# Blocking limits of a thyristor n-base: avalanche, punch-through and the field-stop buffer

## Problem

The n-base (width $W$, donor density $N$) of a silicon thyristor lies between a p-emitter and the blocking p-base. Find the doping that gives the highest blocking voltage $V$ at fixed $W$, its scaling laws and crossovers, and the width saved by an n buffer. Evaluate both designs for $V=$ 2500 V.

**Premises.** The junction is one-sided and abrupt, and the built-in voltage is neglected. Cathode shorts set the gain of the npn section to zero. Avalanche alone sets in when the peak field reaches a constant $E_c$. Multiplication is $M=1/[1-(V/V_B)^n]$, where $V_B$ is the avalanche voltage. $L$ is the hole diffusion length and $\gamma$ the emitter efficiency. Blocking also ends if the depletion layer reaches the emitter.

**Data.** The static dielectric constant is 11.7 (Ioffe Institute, 300 K), and $\varepsilon$ is this value times $\varepsilon_0$. Assumed model parameters are $E_c=$ 2 × 10⁵ V/cm, $n=$ 5, $L=$ 100 µm and $\gamma=1$.

## Solution

### (a) Blocking condition and dimensionless groups

The current through the blocking junction obeys $I=M(\gamma\alpha_T I+I_0)$, with $I_0$ the generation current. Hence $I=MI_0/(1-\gamma\alpha_T M)$, which diverges at $\gamma\alpha_T M=1$.

In the neutral base of width $w=W-W_D$, the excess hole density is proportional to $\sinh[(w-x)/L]$. The ratio of the hole currents at its two ends is $\alpha_T=1/\cosh(w/L)$. Blocking therefore ends at

$$\frac{\gamma M(V)}{\cosh[(W-W_D)/L]}=1,\qquad W_D=\sqrt{\frac{2\varepsilon V}{qN}},\qquad V_B=\frac{\varepsilon E_c^2}{2qN}.$$

The five quantities $V,W,qN/\varepsilon,E_c,L$ contain two independent dimensions, length and voltage. Three groups remain, besides the pure numbers $\gamma$ and $n$:

$$v=\frac{V}{E_cW},\qquad \nu=\frac{qNW}{\varepsilon E_c},\qquad \lambda=\frac{L}{W}.$$

With $u=W_D/W$ one has $v=\nu u^2/2$ and $V/V_B=(\nu u)^2$. The blocking condition becomes

$$\nu u=g(u),\qquad g(u)=\left[1-\gamma\,\mathrm{sech}\frac{1-u}{\lambda}\right]^{1/(2n)},\qquad v=\frac{u\,g(u)}{2}.$$

Since $g(u)/u$ falls with $u$, each doping has at most one solution $u$.

### (b) Low and high doping, $\gamma=1$

**Low doping.** As $\nu\to0$, $u\to1$ and $1-\mathrm{sech}\,z\approx z^2/2$, where $z=(1-u)/\lambda$. This gives $z\approx\sqrt2\,\nu^n$ and

$$v\approx\frac{\nu}{2}\left(1-2\sqrt2\,\lambda\nu^n\right).$$

The leading term is the punch-through voltage $V_{PT}=qNW^2/(2\varepsilon)$.

**High doping.** As $\nu\to\infty$, $u\approx g(0)/\nu$. Define

$$K(z)=\frac{\coth(z/2)}{\cosh z}=\frac{\mathrm{sech}\,z\tanh z}{1-\mathrm{sech}\,z}.$$

Expanding $g$ about $u=0$ gives

$$v\approx\frac{g(0)^2}{2\nu}\left[1-\frac{g(0)K(1/\lambda)}{n\lambda\nu}\right].$$

The leading term is the avalanche voltage reduced by transistor gain. The two leading terms cross at $\nu=g(0)$.

**Ideal limit.** Without gain, $V_{PT}=V_B$ at $\nu=1$. Thus $N=\varepsilon E_c/(qW)$ and $V=E_cW/2$.

### (c) Optimum with transistor gain, $\gamma=1$

Setting the derivative of $\ln v$ with respect to $u$ to zero gives $1/u=K(z)/(2n\lambda)$. With $u=1-\lambda z$, the optimum follows in parametric form:

$$\boxed{\lambda=\frac{K}{2n+zK},\quad u=\frac{2n}{2n+zK},\quad v^*=\frac u2(1-\mathrm{sech}\,z)^{1/(2n)},\quad \nu^*=\frac{2v^*}{u^2}}$$

$K$ falls with $z$, so $1/\lambda=2n/K+z$ rises with $z$ and each $\lambda$ has one stationary point. It is the maximum, because $v$ vanishes at $u=0$ and $u=1$.

**Long diffusion length, $z\ll1$.** Here $K\approx2/z$, so $z\approx1/[(n+1)\lambda]$ and $u\approx n/(n+1)$. Then

$$v^*\approx\frac{n}{2(n+1)}\left[\frac{1}{\sqrt2(n+1)\lambda}\right]^{1/n}\left[1-\frac{5}{24n(n+1)^2\lambda^2}\right],$$

$$\nu^*\approx\frac{n+1}{n}\left[\frac{1}{\sqrt2(n+1)\lambda}\right]^{1/n}.$$

The correction follows from $1-\mathrm{sech}\,z=\frac{z^2}{2}(1-\frac{5z^2}{12}+\dots)$. At a maximum, the shift of $u$ enters in second order. To leading order $V\propto E_cW^{1+1/n}L^{-1/n}$.

**Short diffusion length, $z\gg1$.** Here $K\approx2e^{-z}$, so $z\approx\ln[1/(n\lambda)]$ and

$$v^*\approx\frac12\left[1-\lambda\left(1+\ln\frac1{n\lambda}\right)\right],\qquad \nu^*\approx1+\lambda\left(\ln\frac1{n\lambda}-1\right).$$

To leading order $V\propto E_cW$.

**Crossover.** Taking $z=1$ as the boundary gives

$$W_\times=L\left[1+\frac{2n}{K(1)}\right].$$

For the assumed parameters, $W_\times=$ 813 µm, and the optimum there blocks 6420 V. The required 2500 V is lower, so the design lies on the long-diffusion side.

**Exponent $n$.** At fixed $\lambda$, raising $n$ lowers $z$, and lowering $n$ raises it. For $n\to\infty$ the long-diffusion formula gives

$$2v^*\approx1-\frac{1+\ln(\sqrt2\,n\lambda)}{n}.$$

### (d) Emitter efficiency

**Near $\gamma=1$.** Differentiating $\ln v$ with respect to $\gamma$ at the stationary point gives

$$\frac{\delta v^*}{v^*}\approx\frac{1-\gamma}{2n(\cosh z-1)}.$$

For $z\ll1$ this becomes $(1-\gamma)(n+1)^2\lambda^2/n$.

**Small $\gamma$.** Since $\mathrm{sech}\,z\tanh z\le\frac12$, the derivative of $\ln v$ is at least $1-\gamma/[4n\lambda(1-\gamma)]$. It is positive for

$$\gamma<\frac{4n\lambda}{1+4n\lambda}.$$

The optimum then lies at the punch-through edge $u=1$:

$$v^*=\frac12(1-\gamma)^{1/(2n)}\approx\frac12\left(1-\frac{\gamma}{2n}\right),\qquad \nu^*=(1-\gamma)^{1/(2n)}.$$

The change from the interior to the edge optimum therefore lies between this bound and $\gamma=1$. For the width found in (f), the bound is 0.847.

### (e) Buffer layer

Model the buffer as a thin donor sheet of areal density $S$ that drops no voltage, and define $\sigma=qS/(\varepsilon E_c)$.

**Small and large dose, without gain.** The sheet can stop a field $qS/\varepsilon$ at the far side of the base. Punch-through then occurs at $v=\sigma+\nu/2$. Avalanche occurs at $v=1-\nu/2$ for $\nu\le1$. For $0\le\sigma\le1$ the lower limit is highest at

$$\nu=1-\sigma,\qquad v=\frac{1+\sigma}{2}.$$

Thus $\sigma=0$ returns the ideal base without a buffer, and $\sigma\to1$ doubles its voltage at the same width. At given $\nu$, the crossover from punch-through to avalanche is $\sigma=1-\nu$.

**Width for a given voltage.** Above that dose, integrating the trapezoidal field gives

$$V_{av}=E_cW-\frac{qNW^2}{2\varepsilon}.$$

With $\eta=qNV_{av}/(\varepsilon E_c^2)\le\frac12$, the root with $\nu\le1$ is

$$W=\frac{V_{av}}{E_c}\,\frac{1-\sqrt{1-2\eta}}{\eta}\approx\frac{V_{av}}{E_c}\left(1+\frac\eta2\right).$$

The width rises from $V_{av}/E_c$ at $\eta\to0$ to $2V_{av}/E_c$ at $\eta=\frac12$, where the field is triangular. The factor one half is thus the limit of low base doping without gain.

**Buffer gain.** Let the undepleted part of the buffer and its emitter give a constant gain $b=\gamma\alpha_T$, and let $M$ keep its form with $V_B$ replaced by $V_{av}$. Then

$$V=V_{av}(1-b)^{1/n}.$$

For small $b$ the relative loss is $b/n$. For $b\to1$ the blocking voltage tends to zero.

**Constant-field premise.** Replace constant $E_c$ by an ionization coefficient $AE^m$, with $m>1$ and breakdown at $\int AE^m\,dx=1$. A uniform field gives $V=A^{-1/m}W^{1-1/m}$. A triangular field that just fills the base gives $V=\frac12[(m+1)/A]^{1/m}W^{1-1/m}$. At equal voltage and without gain, the width ratio is

$$\frac{W_{\rm uniform}}{W_{\rm triangular}}=\frac12\left(\frac{m+1}{2}\right)^{1/(m-1)}\approx\frac12\left[1+\frac{\ln\frac{m+1}{2}}{m-1}\right]\quad(m\to\infty).$$

For an assumed $m=$ 7 the full expression gives 0.630. One half is recovered as $m\to\infty$.

### (f) Numbers for the model thyristor at 2500 V

**Without buffer.** Solving $V=E_cWv^*$ with the boxed relations gives $z=$ 0.545 and $\lambda=$ 0.277. As a check, the leading long-diffusion law can be inverted:

$$W_0=L\left[\frac{2(n+1)}{n}\frac{V}{E_cL}\left(\sqrt2(n+1)\right)^{1/n}\right]^{n/(n+1)}.$$

It gives 357 µm. With $c=5W_0^2/[24n(n+1)^2L^2]$, the corrected width $W_0[1+nc/(n+1)]$ is 361 µm. This agrees with the full solution in the table to within half a percent.

Base doping $N$ is varied in the plot for a base without buffer, at fixed $W=$ 361 µm, $L=$ 100 µm, $E_c=$ 2 × 10⁵ V/cm and $n=$ 5. Without gain, the punch-through and avalanche limits meet in a sharp peak at 3610 V. With gain at $\gamma=1$, the peak is rounded and falls to 2500 V, while at low doping the two curves merge along the punch-through limit.

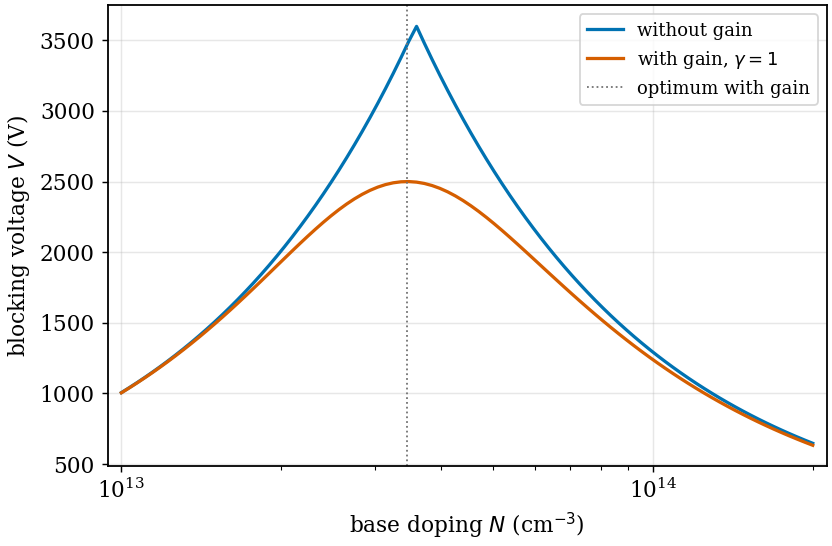

**With buffer.** Assume a base doping of 10¹³ cm⁻³ and a buffer gain $b=$ 0.3. The avalanche voltage must then be 2680 V, and $\eta=$ 0.104.

| Design | Base width (µm) | Base doping (cm⁻³) |
|---|---:|---:|
| No buffer, no gain | 250 | 5.17 × 10¹³ |
| No buffer, with gain | 361 | 3.45 × 10¹³ |
| Buffer, with gain | 142 | 10¹³ |

The buffer must supply more than

$$S_{\min}=\frac{\varepsilon E_c}{q}(1-\nu)$$

to stop the field up to $V_{av}$. This is 1.15 × 10¹² cm⁻².

The width ratio of the two designs with gain is

$$\frac{W_{\rm buffer}}{W_{\rm no\ buffer}}=\frac{v^*}{(1-\nu/2)(1-b)^{1/n}},$$

where $\nu$ belongs to the buffered base. Its value is 0.394, below one half. In this model, transistor gain costs the base without a buffer more width than the residual base doping and buffer gain together cost the buffered base.